\section*{Linear interface mobility near the melting point}

\subsection*{Statement}

A planar front separates a pure crystal from its melt at fixed pressure. The front has the temperature $T$, and crystal and melt coexist in equilibrium at $T_m$. The undercooling is $\Delta T=T_m-T$. The front velocity $v$ is positive when the crystal grows and negative when it melts. The latent heat $h>0$ is the heat absorbed per atom on melting at $T_m$, and $k_B$ is the Boltzmann constant. Let the front obey the rate law
\begin{equation}
v=v_0\,e^{-Q/(k_BT)}\left[1-\exp\left(-\frac{h\,(T_m-T)}{k_B\,T\,T_m}\right)\right]
\label{law}
\end{equation}
with constants $v_0>0$ and $Q>0$. Then, for small $|\Delta T|/T_m$,
\begin{equation}
v=M\,(T_m-T)+O(\Delta T^2),\qquad
M=v_0\,e^{-Q/(k_BT_m)}\,\frac{h}{k_BT_m^2}.
\label{main}
\end{equation}
The coefficient $M$ is the interface mobility per kelvin. The same $M$ governs melting: at the superheating $\Theta=T-T_m>0$ the front recedes at the speed $-v=M\Theta+O(\Theta^2)$.

Three abbreviations shorten the proofs:
\begin{equation}
a=\frac{Q}{k_BT_m},\qquad b=\frac{h}{k_BT_m},\qquad V=v_0e^{-a}.
\label{abb}
\end{equation}
In these terms $M=Vb/T_m$. The next order of the undercooling needed for a given velocity is
\begin{equation}
\Delta T=\frac{v}{M}\left[1+\left(a+\frac b2-1\right)\frac{v}{MT_m}\right]+O(v^3),
\label{inverse}
\end{equation}
which holds for both signs of $v$. Problems 1 and 2 derive the rate law, Problem 3 proves the linear law, Problems 4 and 5 fix its corrections and the branch to which it belongs, and Problem 6 applies it to a (100) front.

\subsection*{Problem 1: the driving force}

Let $\Delta\mu=\mu_L-\mu_S$ be the chemical potential of the liquid minus that of the solid, per atom. Let the heat capacities per atom at constant pressure differ by a constant $\Delta c=c_L-c_S$. Show that
\begin{equation}
\Delta\mu=\frac{h\,\Delta T}{T_m}-\frac{\Delta c\,\Delta T^2}{2T_m}+O(\Delta T^3),
\label{drive}
\end{equation}
and that the first term is the whole driving force when $\Delta c=0$.

\textbf{Solution.} At fixed pressure the chemical potential of a pure phase obeys $d\mu/dT=-s$, where $s$ is the entropy per atom. The two potentials agree at $T_m$, so
\begin{equation}
\Delta\mu(T)=\int_T^{T_m}\Delta s(T')\,dT',\qquad
\Delta s(T')=\frac{h}{T_m}+\Delta c\,\ln\frac{T'}{T_m}.
\end{equation}
The first term of $\Delta s$ is the entropy of melting at equilibrium. The second follows from $d(\Delta s)/dT'=\Delta c/T'$. Integration gives
\begin{equation}
\Delta\mu=\frac{h\,(T_m-T)}{T_m}+\Delta c\left[T-T_m-T\ln\frac{T}{T_m}\right].
\label{fullmu}
\end{equation}
For $\Delta c=0$ the first term remains, at every $T$. Otherwise put $T=T_m(1-u)$ with $u=\Delta T/T_m$. The square bracket becomes
\begin{equation}
T_m\left[-u-(1-u)\ln(1-u)\right]=-\frac{T_mu^2}{2}+O(u^3),
\end{equation}
because $\ln(1-u)=-u-u^2/2+O(u^3)$. This is equation (\ref{drive}). The heat-capacity difference therefore enters in second order and leaves the slope of $\Delta\mu$ at $T_m$ equal to $-h/T_m$.

\subsection*{Problem 2: the rate law}

Atoms cross the front in both directions over a common saddle. Seen from the liquid, the saddle has the free-energy height $Q$; a constant activation entropy is absorbed in the prefactor. A fraction $f$ of the front sites is active, the attempt frequency is $\nu$ in both directions, and one atomic layer has the thickness $\lambda$ along the front normal. Show that, with $\Delta c=0$, the front obeys equation (\ref{law}) with $v_0=\lambda f\nu$.

\textbf{Solution.} The rate of attachment per front site is
\begin{equation}
r_+=f\nu\,e^{-Q/(k_BT)}.
\end{equation}
An atom in the solid lies lower than one in the liquid by $\Delta\mu$, so it sees the barrier $Q+\Delta\mu$. The rate of detachment per front site is
\begin{equation}
r_-=f\nu\,e^{-(Q+\Delta\mu)/(k_BT)}=r_+\,e^{-\Delta\mu/(k_BT)}.
\end{equation}
One net attachment per site completes one layer and moves the front by $\lambda$. Hence
\begin{equation}
v=\lambda\,(r_+-r_-)=\lambda f\nu\,e^{-Q/(k_BT)}\left[1-e^{-\Delta\mu/(k_BT)}\right].
\label{net}
\end{equation}
Inserting $\Delta\mu=h(T_m-T)/T_m$ gives equation (\ref{law}).

At $T_m$ the two rates are equal and the front rests. Each of the opposing currents, taken alone, would then move it at the speed $\lambda r_+=v_0e^{-Q/(k_BT_m)}=V$. The quantity $V$ is thus the exchange speed at the melting point. In this model the orientation of the front enters through $\lambda$, $f$, $\nu$ and $Q$.

\subsection*{Problem 3: the mobility and its two directions}

Let $v=K(T)\,[1-e^{-\Delta\mu/(k_BT)}]$, where $K$ is differentiable at $T_m$ and $\Delta\mu$ is given by equation (\ref{fullmu}). Show that
\begin{equation}
\left.\frac{dv}{dT}\right|_{T_m}=-K(T_m)\,\frac{h}{k_BT_m^2},
\label{slope}
\end{equation}
and deduce the mobility for freezing and for melting.

\textbf{Solution.} The product rule gives
\begin{equation}
\frac{dv}{dT}=\frac{dK}{dT}\left[1-e^{-\Delta\mu/(k_BT)}\right]
+K\,e^{-\Delta\mu/(k_BT)}\,\frac{d}{dT}\left(\frac{\Delta\mu}{k_BT}\right).
\end{equation}
At $T_m$ the driving force vanishes. The first term is then zero, and the exponential in the second is one. The remaining derivative is
\begin{equation}
\left.\frac{d}{dT}\left(\frac{\Delta\mu}{k_BT}\right)\right|_{T_m}
=\frac{1}{k_BT_m}\left.\frac{d\Delta\mu}{dT}\right|_{T_m}
=-\frac{h}{k_BT_m^2},
\end{equation}
since the derivative of $1/T$ is multiplied by $\Delta\mu(T_m)=0$. This proves equation (\ref{slope}).

For the rate law, $K(T_m)=v_0e^{-Q/(k_BT_m)}=V$. The tangent at $T_m$ is $v=M(T_m-T)$ with the $M$ of equation (\ref{main}). The velocity is one differentiable function on both sides of $T_m$, so its tangent serves both signs of $\Delta T$. For $T=T_m+\Theta$ it gives $v=-M\Theta$, the melting speed stated above.

Two consequences follow. The slope contains the value of $K$ at $T_m$ but not its derivative, so the activation energy acts on $M$ through the exchange speed alone. And with the entropy of melting per atom, $s_m=h/T_m$, the mobility reads
\begin{equation}
M=\frac{V}{T_m}\,\frac{s_m}{k_B}.
\end{equation}

\subsection*{Problem 4: the first correction}

From here on $\Delta c=0$. Show that the rate law has the expansion
\begin{equation}
v=M\,\Delta T\left[1-C\,\frac{\Delta T}{T_m}\right]+O(\Delta T^3),\qquad C=a+\frac b2-1,
\label{second}
\end{equation}
that equation (\ref{inverse}) follows, and that for $a\ge1$ the linear law is an upper bound to the freezing velocity at every undercooling $0<\Delta T<T_m$.

\textbf{Solution.} Let $y=\Delta T/T$. Since $T_m/T=1+y$, the rate law becomes
\begin{equation}
v=V\,e^{-ay}\left(1-e^{-by}\right).
\label{compact}
\end{equation}
Its expansion in $y$ is
\begin{equation}
\frac vV=by-\left(ab+\frac{b^2}{2}\right)y^2+O(y^3).
\end{equation}
With $u=\Delta T/T_m$ one has $y=u/(1-u)=u+u^2+O(u^3)$, and therefore
\begin{equation}
\frac vV=bu+\left(b-ab-\frac{b^2}{2}\right)u^2+O(u^3)=bu\,(1-Cu)+O(u^3).
\end{equation}
Because $Vb/T_m=M$, this is equation (\ref{second}).

To invert it, set $\delta=v/M$. Then $\Delta T=\delta+C\,\Delta T^2/T_m+O(\delta^3)$. Replacing $\Delta T^2$ on the right by $\delta^2$ changes the result in third order, so $\Delta T=\delta+C\delta^2/T_m+O(\delta^3)$. This is equation (\ref{inverse}).

For the bound take $y>0$. The inequality $1-e^{-by}<by$ and the identity $y=u(1+y)$ give
\begin{equation}
v<V\,b\,y\,e^{-ay}=V\,b\,u\,(1+y)\,e^{-ay}.
\end{equation}
For $a\ge1$ the product $(1+y)e^{-ay}$ is at most $(1+y)e^{-y}$, which is below one. Hence $v<Vbu=M\Delta T$. The undercooling that drives a given freezing velocity then exceeds $v/M$.

Equation (\ref{inverse}) also compares the two directions. At equal speeds $|v|$, let $\Delta T_f$ be the undercooling for freezing and $\Theta_m$ the superheating for melting. Then
\begin{equation}
\frac{\Delta T_f+\Theta_m}{2}=\frac{|v|}{M}+O(|v|^3),\qquad
\Delta T_f-\Theta_m=\frac{2C}{T_m}\left(\frac{v}{M}\right)^2+O(|v|^3).
\label{pair}
\end{equation}
The quadratic correction cancels from the mean. For $C>0$ freezing needs the larger departure from $T_m$ at sufficiently small speed.

\subsection*{Problem 5: the fastest freezing and the right branch}

Show that the freezing velocity has one maximum, at
\begin{equation}
y_*=\frac1b\ln\left(1+\frac ba\right),\qquad
v_{\max}=V\,\frac{b}{a+b}\left(\frac{a}{a+b}\right)^{a/b},
\label{max}
\end{equation}
and that each velocity $0<v<v_{\max}$ belongs to one undercooling between zero and that of the maximum. Show also that each melting speed below $v_0(e^b-1)$ belongs to one superheating.

\textbf{Solution.} The derivative of equation (\ref{compact}) is
\begin{equation}
\frac{dv}{dy}=V\,e^{-ay}\left[(a+b)\,e^{-by}-a\right].
\end{equation}
The bracket decreases with $y$ and vanishes where $e^{-by}=a/(a+b)$, which is the stated $y_*$. The velocity therefore rises for $y<y_*$ and falls for $y>y_*$. At the maximum
\begin{equation}
1-e^{-by_*}=\frac{b}{a+b},\qquad e^{-ay_*}=\left(\frac{a}{a+b}\right)^{a/b},
\end{equation}
and their product with $V$ is $v_{\max}$. The velocity rises continuously from zero at $y=0$ to $v_{\max}$ at $y_*$, and $\Delta T=T_my/(1+y)$ increases with $y$. Each intermediate velocity thus has one undercooling on this branch, which contains the melting point and has the linear law as its tangent.

Melting covers $-1<y<0$, where $y\to-1$ means $T\to\infty$. There too $v$ rises with $y$, so the melting speed grows steadily with superheating. Its limit is $-Ve^{a}(1-e^{b})=v_0(e^b-1)$. Each smaller speed is reached once.

\subsection*{Problem 6: a (100) front regrowing after a laser pulse}

A model semiconductor of the germanium type regrows from its melt with a planar (100) front at 2 m/s. The model has the assumed parameters $T_m=$ 1200 K, $h=$ 0.4 eV per atom, $Q=$ 0.5 eV and $v_0=$ 3000 m/s for this orientation. Find the mobility, the undercooling of the front, and the superheating at which the same front would melt at the same speed. The results belong to the model and are no measured properties of germanium.

\textbf{Solution.} The abbreviations (\ref{abb}) have the values $a=$ 4.84, $b=$ 3.87 and $V=$ 23.8 m/s. Equation (\ref{main}) gives
\begin{equation}
M=\frac{Vb}{T_m},
\end{equation}
which is 0.0768 m\,s$^{-1}$\,K$^{-1}$. The linear law then requires the undercooling $v/M=$ 26.0 K.

The branch is checked next. By equation (\ref{max}) the fastest freezing of the model is $v_{\max}=$ 5.08 m/s, reached at an undercooling of 158 K. The given velocity is smaller, so it has one undercooling on the branch that starts at the melting point. The given speed also lies below the limit $v_0(e^b-1)$ for melting, so the superheating is unique.

How far from the melting point does the linear law remain a good guide to the front velocity? The plot shows the rate law (\ref{law}) and its tangent $M\,\Delta T$ against the undercooling, negative for melting, with $T_m=$ 1200 K, $h=$ 0.4 eV, $Q=$ 0.5 eV and $v_0=$ 3000 m/s held fixed. The two agree close to $\Delta T=0$, but farther away the front melts faster than the linear law says and freezes more slowly, until the freezing velocity peaks at 158 K while the tangent keeps rising.

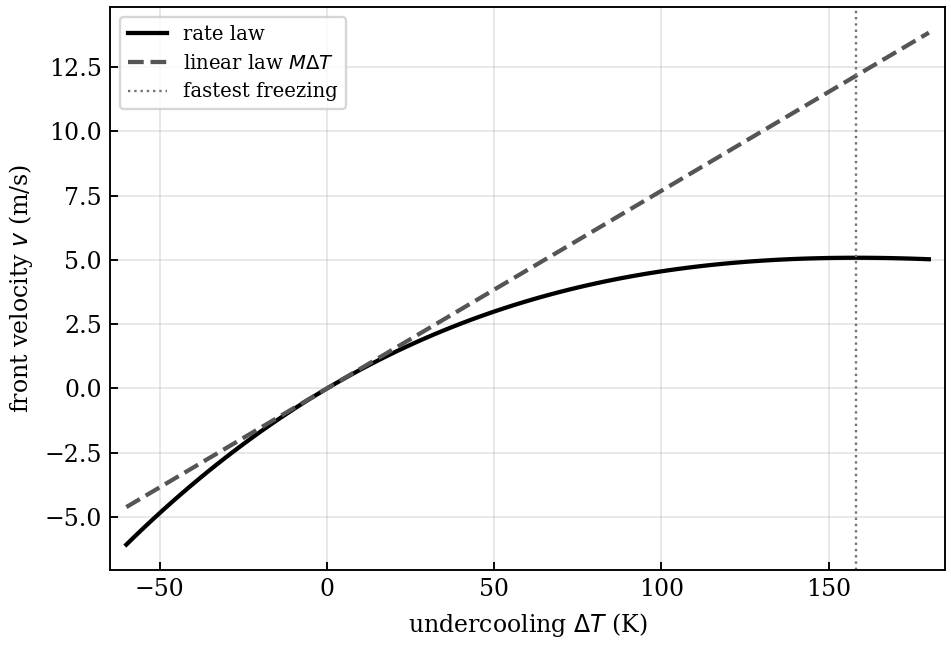

The correction coefficient is $C=$ 5.77. Equation (\ref{inverse}) is used with $v>0$ for freezing and $v<0$ for melting. The last column solves the rate law (\ref{law}) numerically for $T$ on the chosen branch. All entries are distances from $T_m$ in kelvin.

\begin{center}
\begin{tabular}{lccc}
Direction & linear law & second order & rate law \\
\hline
Freezing, $\Delta T_f$ & 26.0 & 29.3 & 30.2 \\
Melting, $\Theta_m$ & 26.0 & 22.8 & 23.3 \\
\end{tabular}
\end{center}

The front of the model therefore regrows at $T=$ 1169.8 K, and it would melt at the same speed at 1223.3 K. The linear law underestimates the undercooling by 4.2 K and overestimates the superheating by 2.7 K. The second-order formula lies closer to the rate law in both directions.

The mean of the two distances from the rate law is 26.8 K. It lies closer to $v/M$ than either distance does, as the cancellation in equation (\ref{pair}) suggests. Dividing the speed by this mean returns a mobility of 0.0747 m\,s$^{-1}$\,K$^{-1}$, against the tangent value 0.0768 m\,s$^{-1}$\,K$^{-1}$.